# Contact angle of a meniscus that coexists with a thin film

## Problem

A silicon wafer carries a flat, rigid layer of silica. A rinse of dilute KCl solution leaves a thin uniform film on the silica, and this film is connected to a meniscus of the same solution. Gravity is left out, and the temperature is uniform.

**(a)** Derive the relation between the contact angle and the disjoining pressure from the shape of the liquid surface. [8 marks]

**(b)** Derive the same relation from thermodynamics, without the shape of the surface near the wall. [8 marks]

**(c)** State what each route assumes. [4 marks]

**(d)** Evaluate the angle for a model film, at bulk coexistence and at a given capillary pressure, and find how it changes when salt is added. [6 marks]

### Conventions

- The wall is the plane $z=0$, and $h$ is the thickness of the liquid above it.
- $\gamma$ is the tension of the solution–vapour surface, and $\gamma_{SL}$ that of the silica–solution interface, each next to bulk solution.
- $p_v$ is the pressure of the gas, and $p_l$ that of the bulk solution in equilibrium with the film. The capillary pressure is $P=p_v-p_l$. It is positive when the meniscus is concave towards the gas.
- The disjoining pressure $\Pi(h)$ is the excess of the normal pressure in a uniform film over the pressure of the bulk solution in equilibrium with it. The gas balances the normal pressure in the film, so a film of thickness $h_0$ in equilibrium with the meniscus obeys
$$\Pi(h_0)=P .$$
- The interface potential is the work per area done against $\Pi$ in thinning a film from infinite thickness:
$$W(h)=\int_h^\infty \Pi(h')\,dh',\qquad \Pi=-\frac{dW}{dh},\qquad W(\infty)=0 .$$
- The contact angle $\theta$ is measured through the liquid. It is the angle at which the outer meniscus, continued with its constant curvature, cuts the wall plane $z=0$.

The relation to be derived is
$$\boxed{\;\gamma\cos\theta=\gamma+\Pi(h_0)\,h_0+\int_{h_0}^{\infty}\Pi(h)\,dh\;}$$
and at bulk coexistence, where $P=0$,
$$\boxed{\;\cos\theta=1+\frac{W(h_0)}{\gamma},\qquad W'(h_0)=0\;}$$
with $h_0$ at a minimum of $W$.

## (a) First derivation: the profile of the surface

**Step 1. The energy of a profile.** Let the surface be $z=h(x)$, uniform along the third direction. The film lies at $x\to-\infty$, and the meniscus rises towards positive $x$. At fixed temperature and chemical potentials, equilibrium makes the grand potential stationary. Bulk liquid contributes $-p_l$ per volume and gas $-p_v$, so replacing gas by liquid up to height $h$ costs $Ph$ per wall area. The surface costs $\gamma$ per area of its own, and the interaction between the two faces of the film adds $W(h)$ per wall area. Apart from constants, the grand potential per length in the third direction is
$$\Omega[h]=\int\left[\gamma\sqrt{1+h'^2}+W(h)+Ph\right]dx .$$

**Step 2. The condition of equilibrium.** The Euler–Lagrange equation of this functional is
$$\frac{d}{dx}\left(\frac{\gamma h'}{\sqrt{1+h'^2}}\right)=W'(h)+P=P-\Pi(h).$$
With the slope angle $\psi$ defined by $h'=\tan\psi$, the bracket on the left is $\gamma\sin\psi$. The left side is therefore $\gamma$ times the curvature of the surface.

A uniform film has zero curvature, which returns $\Pi(h_0)=P$. Near the film, put $h=h_0+\eta$ with small $\eta$. To first order,
$$\gamma\eta''=-\Pi'(h_0)\,\eta .$$
For $\Pi'(h_0)<0$ this has a solution that decays exponentially towards $x\to-\infty$, so the meniscus can join the film smoothly.

**Step 3. The first integral.** The integrand does not contain $x$ explicitly. Hence the integrand minus $h'$ times its derivative with respect to $h'$ is constant along the profile. The surface term gives
$$\gamma\sqrt{1+h'^2}-\frac{\gamma h'^2}{\sqrt{1+h'^2}}=\frac{\gamma}{\sqrt{1+h'^2}}=\gamma\cos\psi ,$$
and therefore
$$\gamma\cos\psi+W(h)+Ph=\text{constant}.$$
On the film $\psi=0$ and $h=h_0$, which fixes the constant:
$$\gamma\cos\psi+W(h)+Ph=\gamma+W(h_0)+Ph_0 .$$

**Step 4. The outer meniscus.** Where the liquid is so thick that $W$ and $\Pi$ may be set to zero, the curvature is the constant $P/\gamma$ and the first integral becomes
$$\gamma\cos\psi+Ph=\gamma+W(h_0)+Ph_0 .$$
This is the equation of a circular arc of radius $\gamma/P$, or of a straight line if $P=0$. The contact angle belongs to this curve continued down to $h=0$, where $\psi=\theta$:
$$\gamma\cos\theta=\gamma+W(h_0)+Ph_0 .$$
Inserting $P=\Pi(h_0)$ and the integral for $W(h_0)$ gives the first boxed relation.

**Step 5. Bulk coexistence.** For $P=0$ the film obeys $\Pi(h_0)=0$, so $W'(h_0)=0$. The condition $\Pi'(h_0)<0$ of Step 2 means $W''(h_0)>0$, and $h_0$ is a minimum. The term $Ph_0$ vanishes, and the second boxed relation follows.

The first integral also restricts which minima are possible. At $P=0$ it reads
$$\gamma(1-\cos\psi)=W(h)-W(h_0).$$
A surface that rises from the film has $\psi>0$, so $W(h)>W(h_0)$ is required at every $h>h_0$. In the limit $h\to\infty$ a non-zero angle requires $W(h_0)<0$. If $W(h_0)$ rises to zero, $\theta$ falls to zero.

**Step 6. The level at which the angle is read.** If the outer arc is continued only to the top of the film, $h=h_0$, its angle $\theta_f$ there follows from Step 4:
$$\gamma\cos\theta_f=\gamma\cos\theta-Ph_0=\gamma+W(h_0).$$
The term $\Pi(h_0)h_0$ thus belongs to the choice of the wall plane as reference level. The two angles coincide at $P=0$.

## (b) Second derivation: film tension and a displaced meniscus

This route needs two results: the tension of a wall covered by film, and the balance of a meniscus between two such walls.

**Step 1. The film tension.** Consider a uniform film of area $A$ with $N_i$ particles of component $i$, at fixed temperature and gas pressure. Its Gibbs free energy, including the wall, is proportional to its size:
$$G=A\,g(\Gamma_1,\Gamma_2,\dots),\qquad \Gamma_i=\frac{N_i}{A},\qquad \mu_i=\frac{\partial g}{\partial\Gamma_i}.$$
The film tension is the excess grand potential per area, counted relative to gas that reaches down to the wall plane:
$$\sigma=g-\sum_i\mu_i\Gamma_i .$$
Since $dg=\sum_i\mu_i\,d\Gamma_i$, its differential is
$$d\sigma=-\sum_i\Gamma_i\,d\mu_i .$$
This identity holds for each uniform state, whether or not that state is stable against becoming non-uniform.

**Step 2. From chemical potentials to capillary pressure.** Let the film stay in equilibrium with bulk solution of fixed composition while $p_l$ changes. Then $d\mu_i=v_i\,dp_l$, with $v_i$ the partial volume per particle. Define the thickness by volume, $h=\sum_i\Gamma_iv_i$. The solution is taken as incompressible, and the amount of its components in the gas is neglected. With $p_v$ fixed, $dp_l=-dP$, so
$$d\sigma=-h\,dp_l=h\,dP=h\,d\Pi .$$

**Step 3. Integration along the isotherm.** An infinitely thick film with $h\Pi\to0$ has two independent interfaces, hence $\sigma\to\gamma_{SL}+\gamma$. Integrating from there to $h_0$,
$$\sigma(h_0)=\gamma_{SL}+\gamma-\int_{h_0}^{\infty}h\,\frac{d\Pi}{dh}\,dh .$$
Integration by parts, with no contribution from the upper limit, gives
$$\sigma(h_0)=\gamma_{SL}+\gamma+\Pi(h_0)h_0+\int_{h_0}^{\infty}\Pi(h)\,dh .$$

**Step 4. A meniscus between two wafers.** Let two identical walls face each other at distance $D$, with $P>0$. One part of the gap is full of solution. In the rest, each wall carries the film $h_0$ and gas lies between. Move the whole meniscus, with its transition zones, by $\delta x$ towards the gas. The meniscus is carried along unchanged, so its own energy does not change. Far from it, a length $\delta x$ of film-lined gap is replaced by filled gap. Per length in the third direction, the grand potential changes by
$$\delta\Omega=\left[(-p_lD+2\gamma_{SL})-(-p_vD+2\sigma)\right]\delta x=\left[PD-2(\sigma-\gamma_{SL})\right]\delta x .$$
Equilibrium requires $\delta\Omega=0$, so
$$PD=2(\sigma-\gamma_{SL}).$$

**Step 5. The angle.** In the middle of the gap the surface forces of the walls are absent, and Laplace's law gives an arc of radius $r=\gamma/P$. By symmetry its centre lies on the midplane. Continued to the wall planes, it meets them at the angle $\theta$, so that
$$D=2r\cos\theta=\frac{2\gamma\cos\theta}{P}.$$
Comparison with Step 4 gives
$$\gamma\cos\theta=\sigma(h_0)-\gamma_{SL}.$$
Inserting $\sigma(h_0)$ from Step 3 removes $\gamma_{SL}$ and yields the first boxed relation.

**Step 6. Bulk coexistence.** Let the gap widen so that $P\to0$ from above, with $h_0$ going continuously to a zero of $\Pi$. The product $\Pi(h_0)h_0$ vanishes, the integral becomes $W(h_0)$, and the second boxed relation follows. Along a stable branch $\Pi'(h_0)<0$, so this zero is a minimum of $W$.

**Step 7. Dependence on capillary pressure.** At constant $\gamma$ and $\gamma_{SL}$, Steps 2 and 5 combine to
$$\gamma\,\frac{d\cos\theta}{dP}=h_0>0 .$$
A larger capillary pressure therefore gives a smaller $\theta$, although it makes the film thinner.

## (c) What each route assumes

**Common to both.** The wall is flat, uniform and rigid. Temperature and composition of the bulk solution are fixed, gravity is absent, and the system is in equilibrium. $\gamma$ is constant, $\Pi$ is integrable up to infinite thickness, and part of the meniscus lies beyond the range of $\Pi$.

| Point | Route (a): profile | Route (b): thermodynamics |
|---|---|---|
| Transition zone | Local energy: $W$ of a uniform film is used where the surface slopes | Only that the zone moves without change of energy |
| Shape | Single-valued $h(x)$ that flattens into the film | A circular arc in the middle of the gap |
| Film states | $W(h)$ is given as a function | Uniform films of each thickness above $h_0$, held uniform where unstable |
| Liquid | Enters through $P$, $\gamma$ and $W$ | Incompressible; its components are neglected in the gas |
| Large thickness | $W\to0$ and $\Pi\to0$ | Also $h\Pi\to0$ |
| Geometry | One wall; $P=0$ is treated directly | Two equal walls, $P>0$; $P=0$ is reached as a limit |

Route (a) obtains the angle from a conserved quantity along the surface. Route (b) obtains it from the work of moving the meniscus and from the adsorption isotherm. The local energy functional of route (a) is not used in route (b), so the boxed relation does not depend on that functional when the premises of route (b) hold.

## (d) Evaluation for a model film

**The model.** The solution contains 6 × 10²³ ion pairs per m³ at 298 K. Its relative permittivity is assumed to be 80, and its surface tension is assumed to be 0.072 N/m. The interface potential is assumed to be the sum of a short-range repulsion and an attraction of double-layer type:
$$W(h)=C\,e^{-h/\ell}-B\,e^{-h/\lambda}.$$
The assumed parameters are $C=$ 0.005 N/m, $B=$ 0.0002 N/m and $\ell=$ 1 nm. For $\lambda$ the model takes the Debye length of a fully dissociated monovalent salt, from the linearised Poisson–Boltzmann equation:
$$\lambda=\sqrt{\frac{\varepsilon_r\varepsilon_0k_BT}{2ne^2}},$$
where $n$ is the number of ion pairs per volume. This gives $\lambda=$ 9.73 nm. The results below are those of the model.

**The film at coexistence.** The disjoining pressure is
$$\Pi(h)=\frac{C}{\ell}e^{-h/\ell}-\frac{B}{\lambda}e^{-h/\lambda}.$$
Setting it to zero gives
$$h_0=\frac{\ln\left(C\lambda/B\ell\right)}{1/\ell-1/\lambda}.$$
Here $\ell<\lambda$ and $C\lambda>B\ell$, so $h_0$ is positive. At this thickness $C e^{-h_0/\ell}=(B\ell/\lambda)e^{-h_0/\lambda}$, and hence
$$W(h_0)=-B\left(1-\frac{\ell}{\lambda}\right)e^{-h_0/\lambda}<0 .$$
Since $\Pi$ is positive below $h_0$ and negative above it, $h_0$ is the minimum of $W$.

The values are $h_0=$ 6.12 nm and $W(h_0)=$ −9.56 × 10⁻⁵ N/m. With $1-\cos\theta=-W(h_0)/\gamma=$ 0.00133, the contact angle is $\theta=$ 2.95°.

**The film at a capillary pressure.** Let $P=$ 10000 Pa. Above $h_0$ of the coexisting film $\Pi$ is negative, and below it $\Pi$ falls steadily with $h$. A capillary pressure with $0<P<\Pi(0)=C/\ell-B/\lambda$ therefore selects one thickness. The given $P$ lies in this range, and $\Pi(h)=P$ gives 5.44 nm. The terms of the relation are:

| Quantity | Value |
|---|---|
| $\Pi(h_0)h_0$ | 5.44 × 10⁻⁵ N/m |
| $\int_{h_0}^\infty\Pi\,dh=W(h_0)$ | −9.26 × 10⁻⁵ N/m |
| $\gamma(1-\cos\theta)$ | 3.82 × 10⁻⁵ N/m |
| $\theta$, read at the wall plane | 1.87° |
| $\theta_f$, read at the top of the film | 2.91° |

The angle at the wall plane is smaller than at coexistence, as Step 7 of part (b) requires. The matching gap between two wafers is $D=2\gamma\cos\theta/P=$ 14.4 µm. It exceeds one hundred Debye lengths, so the middle of the gap lies beyond the range of the model's $\Pi$.

**Added salt.** Let the salt concentration be four times as large, with $B$, $C$, $\ell$, $\varepsilon_r$ and $\gamma$ held fixed. The Debye length is halved, to 4.86 nm. At each $h>0$ a smaller $\lambda$ weakens the attraction $B e^{-h/\lambda}$ and raises $W(h)$. The minimum of $W$ therefore rises, and by $\cos\theta=1+W(h_0)/\gamma$ the angle falls. At coexistence the model gives $h_0=$ 6.04 nm and $\theta=$ 2.05°.

With four times the salt, the minimum of $W(h)$ is shallower than in the given solution, while its position hardly moves. The curves show the model's interface potential at the two concentrations, with $C=$ 0.005 N/m, $B=$ 0.0002 N/m, $\ell=$ 1 nm, $\varepsilon_r=$ 80 and $T=$ 298 K held fixed. The depth of each minimum below zero equals $\gamma(1-\cos\theta)$ at coexistence, so the shallower minimum belongs to the smaller angle.

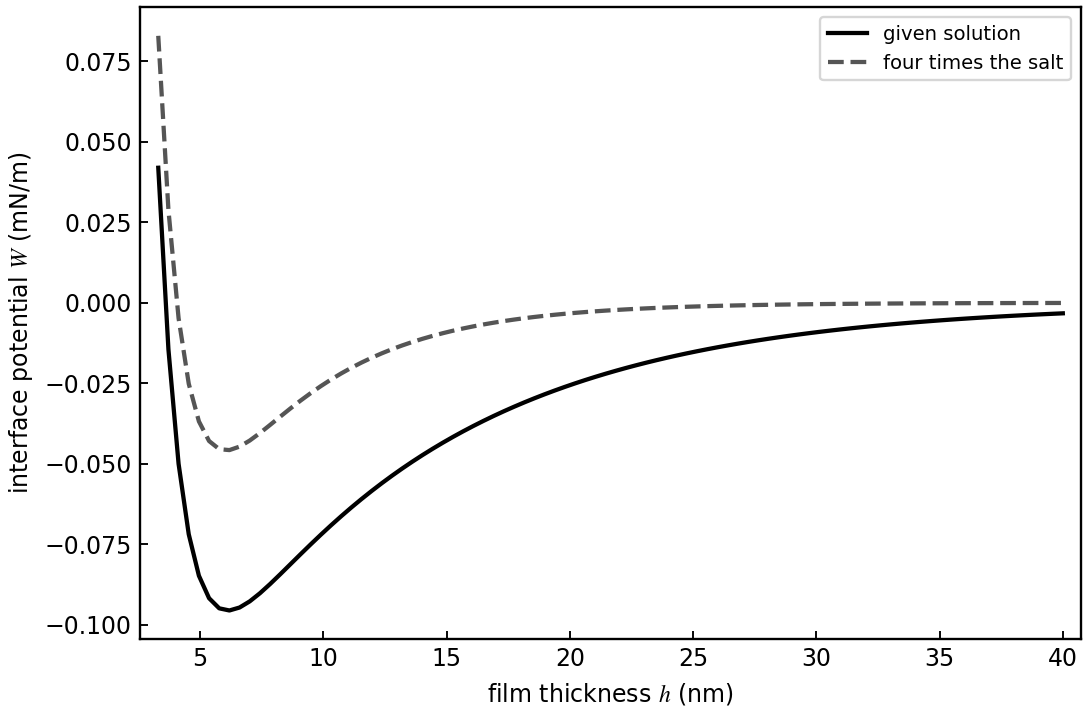

